The authors conclude from Figure 1 that an electron at 6 eV creates electron–hole pairs faster in the material with heavy holes (green) than in the one with light holes (orange). The figure doesn't establish this. It shows where impact ionization becomes possible, but not how strongly it then proceeds.

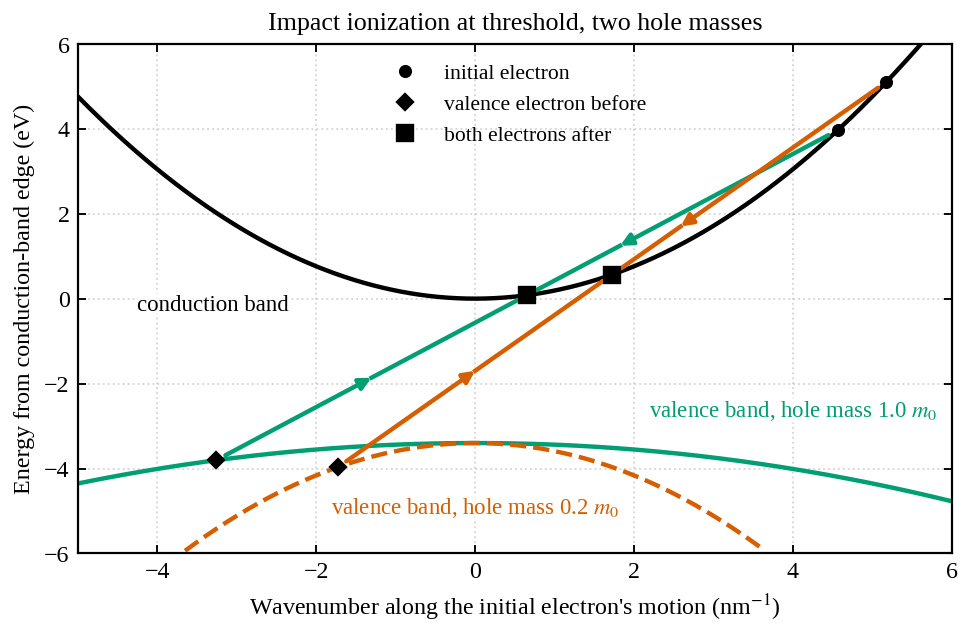

Each black circle marks the lowest energy at which a conduction electron can lift a valence electron across the gap while conserving energy and momentum. Between the heights of the two circles, the figure does settle the order: only the heavy-hole material can ionize at all. Above the upper circle both can, and a rate law is needed.

For the isotropic parabolic bands drawn here, in three dimensions and with a constant interaction amplitude $g$, the rate is

$$R\propto g^2B\,(E-E_{th})^2 ,$$

where $E$ is the electron's energy and $E_{th}$ its threshold. The factor $B$ counts how the masses affect the supply of final states. With electron mass $m_c=0.2\,m_0$ in both materials and hole mass $m_v$,

$$B=\left(\frac{m_v}{2m_c+m_v}\right)^{3/2}\left(\frac{m_c+m_v}{2m_c+m_v}\right)^2 .$$

This factor favours the heavy hole by 5.2.

The figure supplies the rest. Its top edge lies at 6 eV, so the vertical distance from each circle to that edge is the excess energy $E-E_{th}$. The squared ratio of the two distances is about 5. For equal $g$, the heavy-hole material is therefore faster by about $5.2\times5=26$.

That supports the authors' ordering, but only if the amplitudes are comparable. Since the rate contains $g^2$, an amplitude about five times larger in the light-hole material would cancel the whole advantage. Nothing in the drawn bands fixes $g$, which depends on the interaction and on the overlap of the electronic wavefunctions.

Nor can the result at 6 eV be carried to other energies unchanged. At 7 eV, each distance grows by 1 eV and their squared ratio falls to about 2.5. The advantage at equal $g$ is then only about 13, and an amplitude 3.6 times larger would cancel it. The separation between the thresholds stays fixed, yet it matters less as both excess energies grow.

I therefore ask the authors to calculate the interaction amplitudes for both materials, including their dependence on the final wavevectors. If an amplitude vanishes at threshold, the square law itself changes. For a claim about real semiconductors, they would also need realistic bands at these energies, because departures from the parabolas can shift the thresholds and alter the rates substantially. Without those calculations, the conclusion should be limited to the order of the thresholds in this model.